# Gauge freedom and derivative discontinuity of the exchange-correlation kernel

## Conventions

Space is a finite set of $M$ sites $r$. Densities $n$ and potential energies $v$ are column vectors; $\sum_r$ stands for $\int dr$ and the gradient $\nabla$ for $\delta/\delta n(r)$. With $\mathbf 1$ the vector of ones, the electron number is $N=\mathbf 1^Tn$. A change $\delta n$ is *number-conserving* if $\delta N=\mathbf 1^T\delta n=0$. The Hamiltonian is real, spin-independent and conserves the electron number. The temperature is zero and $\hbar=1$.

The response is defined by $\delta n=\chi(\omega)\,\delta v$. A subscript $s$ marks the Kohn–Sham (KS) system, whose potential changes by

$$\delta v_s=\delta v+f_{Hxc}\,\delta n,\qquad f_{Hxc}=f_H+f_{xc}(\omega).\tag{1}$$

Here $f_H$ is the fixed matrix in the Hartree energy $E_H=\tfrac12 n^Tf_Hn$. A kernel $f_{xc}(\omega)$ is a symmetric matrix that reproduces the interacting response and tends to the Hessian of $E_{xc}$ as $\omega\to0$.

**Non-integer $N$.** Let $F[n]$ be the minimum of kinetic plus interaction energy over all ensembles of density $n$, and $T_s[n]$ the same minimum without interaction. Then $E_{xc}=F-T_s-E_H$. The ground-state energies $E_K$ are taken to be convex in the integer $K$. Between an integer $N_0$ and $N_0\pm1$ the ground ensemble then mixes these two ground states, and the Euler equations are

$$\nabla F=\mu\mathbf 1-v,\qquad \nabla T_s=\mu_s\mathbf 1-v_s.\tag{2}$$

Superscripts $\pm$ denote the limits $N\to N_0$ from above and below, so $\mu^+=E_{N_0+1}-E_{N_0}$ and $\mu^-=E_{N_0}-E_{N_0-1}$. Both limits have the same $v$ and the same $v_s$. By (2) the exchange-correlation potential jumps uniformly:

$$\nabla E_{xc}^+-\nabla E_{xc}^-=\Delta_{xc}\mathbf 1,\qquad \Delta_{xc}=(\mu^+-\mu^-)-(\mu_s^+-\mu_s^-).\tag{3}$$

The derivative discontinuity $\Delta_{xc}$ is a functional of the densities on the plane $N=N_0$.

**Charge exchange.** When the $M$ sites form a subsystem, a model reservoir adds an energy $W(N)$ that depends on their mean electron number, with $W''=\kappa>0$. Tunnelling to the reservoir contributes no energy. The number stays at $N_0$ while $\mu^-<-W'(N_0)<\mu^+$. At either edge of this window charge flows, subject to $\mu+W'(N)=0$. The static response at an edge, for perturbations that move $N$ off the integer, is called $X$.

## Result

For a vector $a$ define the *gauge term*

$$\Gamma[a]=a\mathbf 1^T+\mathbf 1a^T,\qquad \Gamma[a](r,r')=a(r)+a(r').$$

1. At fixed $N$, the change $f_{xc}\to f_{xc}+\Gamma[a(\omega)]$ leaves $\chi$ unchanged for any $a(r,\omega)$.
2. Across an integer the kernel jumps by a gauge term, whose static limit follows from $\Delta_{xc}$:

$$f_{xc}^+-f_{xc}^-=g(r,\omega)+g(r',\omega),\qquad g(r,0)=\frac{\delta\Delta_{xc}}{\delta n(r)}+\text{const}.\tag{4}$$

3. For a subsystem that exchanges charge, every nonzero static gauge term changes $X$. The jump is then observable.

Write $J=f_{xc}^+-f_{xc}^-$. Since $f_H$ is fixed, $J$ is also the jump of $f_{Hxc}$.

## Route A: potentials and the geometry of the energy functional

**A1. Gauge freedom.** By (1), adding $\Gamma[a]$ to the kernel adds to the KS potential

$$\Gamma[a]\,\delta n=a\,\delta N+\mathbf 1\,(a^T\delta n).\tag{5}$$

The first term vanishes at fixed $N$. The second is uniform in space; in the time domain it is some function $c(\tau)$. It multiplies every KS orbital by the phase $\exp[-i\int^\tau c\,d\tau']$ and leaves the density unchanged. A self-consistent $\delta n$ for the old kernel is therefore self-consistent for the new one. The converse follows with $-a$. This is statement 1.

**A2. Form of the jump.** Let the response be continuous at $N_0$, and let a number-conserving $\delta n$ fix $\delta v$ and $\delta v_s$ up to uniform shifts. Then (1) shows that $f_{Hxc}^+\delta n$ and $f_{Hxc}^-\delta n$ differ by a uniform shift. The shift is linear in $\delta n$, so for some vector $b(\omega)$

$$J\,\delta n=\mathbf 1\,(b^T\delta n)\qquad\text{whenever }\delta N=0.$$

The matrix $J-\mathbf 1b^T$ annihilates all number-conserving vectors. Each of its rows is thus a multiple of $\mathbf 1^T$, and $J=h\mathbf 1^T+\mathbf 1b^T$ for some $h$. Symmetry of $J$ requires $h(r)-b(r)=h(r')-b(r')$, that is, $h-b=2\lambda\mathbf 1$ with a number $\lambda$. Hence $J=\Gamma[g]$ with $g=b+\lambda\mathbf 1$.

**A3. Static limit.** Let the branches $E_{xc}^+$ and $E_{xc}^-$ on the two sides of the plane $N=N_0$ be three times continuously differentiable up to the plane, and extend each across it. They agree on the plane, because $E_{xc}$ is continuous. By Hadamard's lemma their difference contains the factor $N-N_0$:

$$E_{xc}^+[n]-E_{xc}^-[n]=(N-N_0)\,D[n],$$

with $D$ twice continuously differentiable. Differentiate, using $\nabla N=\mathbf 1$:

$$\nabla(E_{xc}^+-E_{xc}^-)=D\,\mathbf 1+(N-N_0)\nabla D.$$

On the plane, comparison with (3) gives $D=\Delta_{xc}$. Differentiate once more before setting $N=N_0$:

$$J=\mathbf 1(\nabla D)^T+(\nabla D)\mathbf 1^T+(N-N_0)D''\;\to\;\Gamma[\nabla D].$$

So $g(r,0)=\delta D/\delta n(r)$. A number-conserving change stays in the plane, where $D=\Delta_{xc}$, and therefore

$$\delta\Delta_{xc}=g^T\delta n\qquad(\delta N=0).\tag{6}$$

Two vectors that satisfy (6) differ by a multiple of $\mathbf 1$. This is the constant in (4); it is set by the slope of $D$ off the plane. Statement 2 follows.

**A4. Charge exchange.** Minimising $F+v^Tn+W(N)$ gives $\nabla F+v+W'\mathbf 1=0$. Linearise on one side of the plane:

$$(F''+\kappa\mathbf 1\mathbf 1^T)\,\delta n=-\delta v,\qquad F''=T_s''+f_{Hxc}.$$

As a minimum over ensembles, which can be mixed, $F$ is convex, so $F''$ is positive semidefinite. Take it to be positive on number-conserving changes. On all other changes the reservoir contributes $\kappa\,\delta N^2>0$. The matrix in brackets is then positive definite, and

$$X^{-1}=-(T_s''+f_{Hxc}+\kappa\mathbf 1\mathbf 1^T).\tag{7}$$

Adding $\Gamma[a]$ to the kernel changes $X^{-1}$ by $-\Gamma[a]$, whose diagonal is $-2a(r)$. Every $a\ne0$, a constant included, changes $X$. This is statement 3.

## Route B: spectral sums and inversion of the response

Let the ground states with $N_0$ and $N_0\pm1$ electrons be nondegenerate apart from spin multiplets, whose members share one density and one response. Require the same of the KS system. Take $\omega$ off the poles of the response functions.

**B1. Gauge freedom.** With real eigenstates, excitation energies $\Omega_m>0$ and transition densities $\rho_m(r)=\langle0|\hat n(r)|m\rangle$, the Lehmann representation is

$$\chi(\omega)=\sum_m\frac{2\Omega_m\,\rho_m\rho_m^T}{\omega^2-\Omega_m^2}.$$

Orthogonality gives $\sum_r\rho_m(r)=N\langle0|m\rangle=0$. The same holds for the KS states, so the sum of either response over either argument vanishes:

$$\chi\mathbf 1=\chi_s\mathbf 1=0,\qquad \mathbf 1^T\chi=\mathbf 1^T\chi_s=0.\tag{8}$$

Equation (1) and $\delta n=\chi_s\delta v_s$ give the Dyson equation

$$\chi=\chi_s+\chi_sf_{Hxc}\chi.\tag{9}$$

By (8), $\chi_s\Gamma[a]\chi=(\chi_sa)(\mathbf 1^T\chi)+(\chi_s\mathbf 1)(a^T\chi)=0$. The same $\chi$ thus solves (9) with the shifted kernel.

For uniqueness let $A=I-\chi_sf_{Hxc}$ be invertible, with $I$ the unit matrix. The shift turns $A$ into $A-\chi_sa\mathbf 1^T$. From $\mathbf 1^TA=\mathbf 1^T$ follows $\mathbf 1^TA^{-1}=\mathbf 1^T$, and the matrix determinant lemma gives

$$\det(A-\chi_sa\mathbf 1^T)=(1-\mathbf 1^T\chi_sa)\det A=\det A.$$

The shifted equation has no other solution. This is statement 1.

**B2. Form of the jump.** An ensemble with fixed weight $w=|N-N_0|$ responds with $(1-w)\chi_{N_0}+w\chi_{N_0\pm1}$. This tends to $\chi_{N_0}$ from both sides, and likewise for $\chi_s$. Subtracting the two limits of (9) leaves $\chi_sJ\chi=0$.

Let $\mathbf 1$ span the null space of both $\chi$ and $\chi_s$. Write $\chi^{-1}$ for the inverse on number-conserving vectors:

$$\chi^{-1}\mathbf 1=0,\qquad \chi^{-1}\chi=\chi\chi^{-1}=Q=I-\frac{\mathbf 1\mathbf 1^T}{M},$$

and similarly $\chi_s^{-1}$. Then $QJQ=0$. Multiplying out,

$$J=\Gamma[g],\qquad g=\frac{J\mathbf 1}{M}-\frac{\mathbf 1^TJ\mathbf 1}{2M^2}\,\mathbf 1.$$

**B3. Static limit.** Let $n_K$ be the ground-state density of $K$ electrons. Define the Fukui functions

$$\phi^+=n_{N_0+1}-n_{N_0},\qquad \phi^-=n_{N_0}-n_{N_0-1},\qquad \mathbf 1^T\phi^\pm=1.$$

On either side the ensemble density is $n=n_{N_0}+(N-N_0)\phi$. Vary $v$ and $N$, let $N\to N_0$, and use the Hellmann–Feynman theorem $\delta E_K=n_K^T\delta v$:

$$\delta n=\chi\,\delta v+\phi\,\delta N,\qquad \delta\mu=\phi^T\delta v.\tag{10}$$

With $P=I-\phi\mathbf 1^T$ the first relation reads $P\,\delta n=\chi\,\delta v$. Hence $\delta v=\chi^{-1}P\,\delta n$ plus a uniform shift. By (2) and the second relation,

$$\delta(\nabla F)=\mathbf 1\,\delta\mu-\delta v=-P^T\delta v.$$

The uniform shift drops out because $P^T\mathbf 1=0$. The one-sided Hessians are therefore $-P^T\chi^{-1}P$, or, multiplied out,

$$F''^{\,\pm}=-\chi^{-1}+\Gamma[\gamma^\pm],\qquad \gamma^\pm=\chi^{-1}\phi^\pm-\tfrac12\big[(\phi^\pm)^T\chi^{-1}\phi^\pm\big]\mathbf 1.$$

The same steps give $T_s''^{\,\pm}=-\chi_s^{-1}+\Gamma[\gamma_s^\pm]$, with $\gamma_s^\pm$ built from $\chi_s$ and the KS Fukui functions $\phi_s^\pm$. In the jump of $f_{Hxc}=F''-T_s''$ the inverse responses cancel, leaving $J=\Gamma[g]$ with

$$g=(\gamma^+-\gamma^-)-(\gamma_s^+-\gamma_s^-).\tag{11}$$

Now vary (3) at fixed $N$. Up to uniform shifts, $\delta v=\chi^{-1}\delta n$ and $\delta v_s=\chi_s^{-1}\delta n$. These shifts do not contribute, since a difference of two Fukui functions sums to zero. With (10),

$$\delta\Delta_{xc}=\big[\chi^{-1}(\phi^+-\phi^-)-\chi_s^{-1}(\phi_s^+-\phi_s^-)\big]^T\delta n.$$

The bracket differs from (11) by a multiple of $\mathbf 1$. This is statement 2, and (11) supplies the constant.

**B4. Charge exchange.** The reservoir imposes $\delta\mu=-\kappa\,\delta N$. A term $\Gamma[a]$ added to the kernel acts as an extra potential $a\,\delta N+\mathbf 1(a^T\delta n)$. Insert it in (10):

$$\delta n=\chi\,\delta v+(\phi+\chi a)\,\delta N,$$

$$-\kappa\,\delta N=\phi^T\delta v+(a^T\phi)\,\delta N+a^T\delta n.$$

Substitute the first line in the second and solve for $\delta N$. For a nonzero denominator the response becomes

$$X_a=\chi-\frac{(\phi+\chi a)(\phi+\chi a)^T}{\kappa+2a^T\phi+a^T\chi a},\qquad X=X_0=\chi-\frac{\phi\phi^T}{\kappa}.\tag{12}$$

The sum rule (8) is lost: $X\mathbf 1=-\phi/\kappa$. A uniform gate shift now moves charge, with the distribution $\delta n/\delta N=\phi+\chi a$. A non-uniform $a$ changes this distribution. A uniform $a=a_0\mathbf 1$ changes the amount of charge, through $\kappa\to\kappa+2a_0$. This is statement 3. For $\kappa\to\infty$ the number is frozen and $X_a\to\chi$ for every $a$.

## Both routes for a single-level dot

Take a dot level $d$ with energy $\varepsilon$ and repulsion $U>0$. A hopping $t>0$ couples it to one noninteracting lead orbital $l$ at zero energy:

$$\hat H=\varepsilon\,\hat n_d+U\hat n_{d\uparrow}\hat n_{d\downarrow}-t\sum_\sigma(d_\sigma^\dagger l_\sigma+l_\sigma^\dagger d_\sigma).$$

Here $M=2$, vectors are ordered $(d,l)$, and $N_0=1$.

**One electron.** With $s=\sqrt{\varepsilon^2+4t^2}$, the energy is $E_1=(\varepsilon-s)/2$. The density is $(p,q)$, with $p=(1-\varepsilon/s)/2$ and $q=1-p$. The static response is

$$\chi=x\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad \chi^{-1}=\frac1{4x}\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad x=\frac{dp}{d\varepsilon}=-\frac{2t^2}{s^3}.$$

For $N\le1$ no two electrons meet, so $F=T_s$, $\chi_s=\chi$ and $f_{Hxc}^-=0$. A second KS electron enters the same orbital as the first. Thus $\mu_s^+=\mu_s^-$ and $\phi_s^\pm=\phi^-=(p,q)$, and (3) gives $\Delta_{xc}=E_2-2E_1$.

**Two electrons.** In the singlet basis with two, one and no electrons on the dot,

$$H_2=\begin{pmatrix}2\varepsilon+U&-\sqrt2\,t&0\\-\sqrt2\,t&\varepsilon&-\sqrt2\,t\\0&-\sqrt2\,t&0\end{pmatrix}.$$

Evaluate at $\varepsilon=-U/2$, where the two outer states are degenerate. Their symmetric combination couples to the middle state by $-2t$, so

$$E_2=\tfrac12\Big(\varepsilon-\sqrt{\varepsilon^2+16t^2}\Big),$$

below the triplet at $\varepsilon$. The outer states have equal weight, so the density is $(1,1)$ and $\phi^+=(q,p)$. Particle–hole symmetry gives $E_3=E_1$ and $E_4=E_0=0$. Since $E_2<E_1$ and $E_2>2E_1$, the energies are convex.

**Route A.** On the plane $N=1$ the Hellmann–Feynman theorem gives $d\Delta_{xc}/d\varepsilon=1-2p=-U/(2s)$ at this point. By (6),

$$g_d-g_l=\frac{d\Delta_{xc}}{dp}=\frac{1-2p}{x}=\frac{Us^2}{4t^2}.$$

**Route B.** In (11) the KS terms cancel. So do the two quadratic terms, because $\phi^+$ is $\phi^-$ with its entries exchanged. Hence $g=\chi^{-1}(\phi^+-\phi^-)$, or

$$g_d=-g_l=\frac{Us^2}{8t^2}=\frac U2+\frac{U^3}{32t^2},\qquad f_{Hxc}^+=\begin{pmatrix}2g_d&0\\0&-2g_d\end{pmatrix}.$$

The routes agree on $g_d-g_l$. As $t\to0$, $\Delta_{xc}\to U/2$ while $g_d$ grows as $t^{-2}$. Yet $f_{Hxc}^+$ maps the number-conserving vector $(1,-1)$ to the uniform potential $2g_d\mathbf 1$, so the closed system does not respond to it.

**With the reservoir.** At the upper edge of the window, (12) gives $X_{dd}=x-q^2/\kappa$. Omitting the jump means $a=-g$. Then $\phi^+-\chi g=\phi^-$. The denominator remains $\kappa$, since $g^T\chi g=2g^T\phi^+=2g_d(q-p)$. The result is $X_{dd}=x-p^2/\kappa$.

Take the assumed model parameters $U$ = 4 meV, $t$ = 0.5 meV and $\kappa$ = 1 meV. Then $\Delta_{xc}$ = 1.82 meV, $g_d$ = 10 meV, and:

| Kernel at $N\to1^+$ | Closed: $\chi_{dd}$ (1/meV) | Open: $X_{dd}$ (1/meV) | Dot's share of added charge |
|---|---|---|---|
| with the jump | −0.0447 | −0.0475 | 0.0528 |
| without the jump | −0.0447 | −0.942 | 0.947 |

The dot holds most of the first electron and takes less than a tenth of the charge added next: it is in Coulomb blockade. Without the jump most of the added charge would enter the dot, and $|X_{dd}|$ would be larger by a factor of 19.8.

The gap between the responses with and without the jump closes as the reservoir stiffens, as the plot of $|X_{dd}|$ against $\kappa$ shows for $U$ = 4 meV, $t$ = 0.5 meV and $\varepsilon=-U/2$. Charge exchange dominates the response below $\kappa=q^2/|x|$ = 0.062 meV with the jump, but up to $\kappa=p^2/|x|$ = 20 meV without it. Well above both values the electron number is effectively frozen: the two curves approach the closed response $|\chi_{dd}|$, in which the jump cannot be seen.

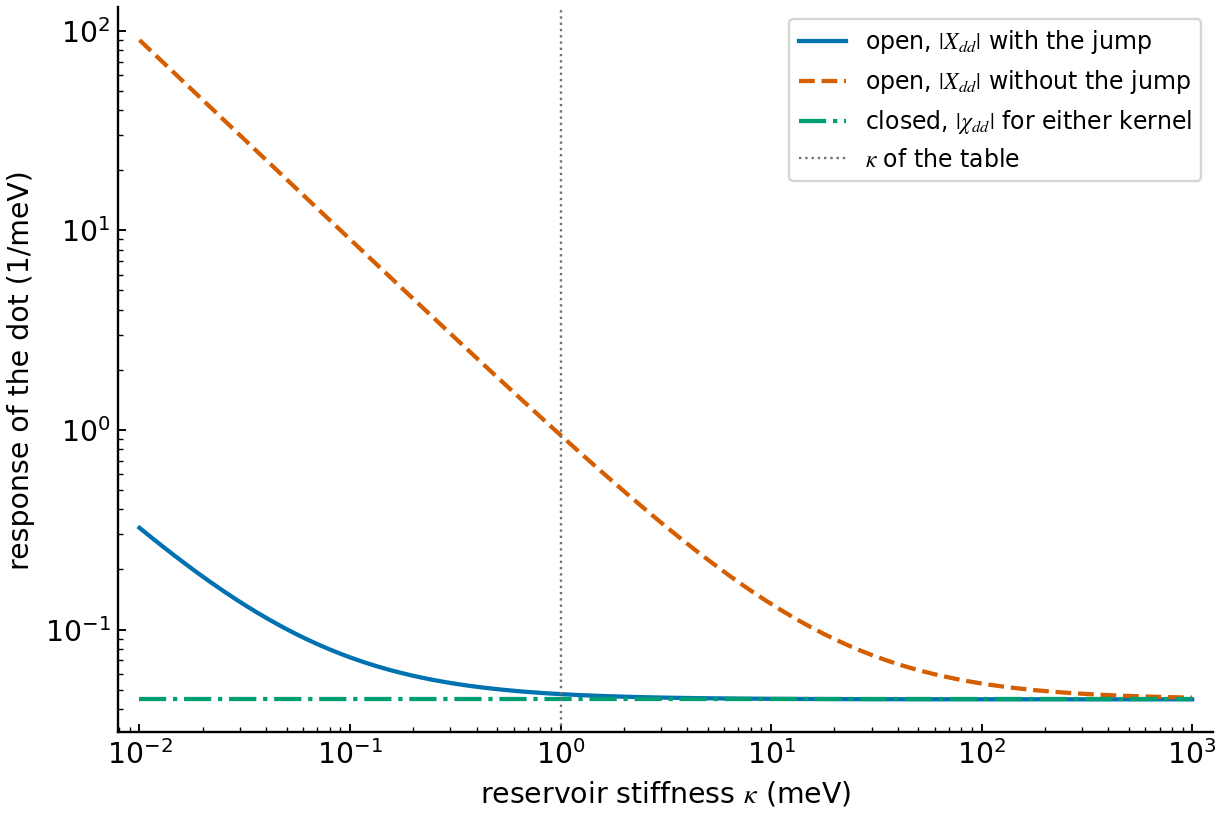

## What each route assumes

**Both routes** use a finite set of sites, zero temperature, and a real, spin-independent, number-conserving Hamiltonian. They take the $E_K$ to be convex, the densities near the plane to be ground-ensemble densities of both systems, and the kernels to be symmetric with finite one-sided limits. Statement 3 rests on the reservoir energy $W(N)$ with finite $\kappa>0$.

**Route A** assumes properties of the functionals and uses no excited states:

- The response is continuous at $N_0$, and $\delta n$ fixes both potentials up to uniform shifts (A2).
- $E_{xc}$ is continuous, with branches three times continuously differentiable up to the plane (A3).
- $F''$ is positive on number-conserving changes (A4).

From $\Delta_{xc}[n]$ it yields the static $g$ up to a constant.

**Route B** assumes properties of the spectrum:

- The ground states at $N_0$ and $N_0\pm1$ are nondegenerate apart from spin, so their densities are differentiable in $v$.
- The frequency lies off the poles, and the Dyson equation has a unique solution (B1).
- The null space of $\chi$ and of $\chi_s$ is spanned by $\mathbf 1$ (B2, B3).

It derives the continuity of the response and the one-sided Hessians. It fixes the constant in $g$, for which it needs the densities at $N_0\pm1$.

At $\omega\ne0$ both routes give the form of the jump and leave $g(r,\omega)$ undetermined: by statement 1, every choice reproduces the same response at fixed $N$.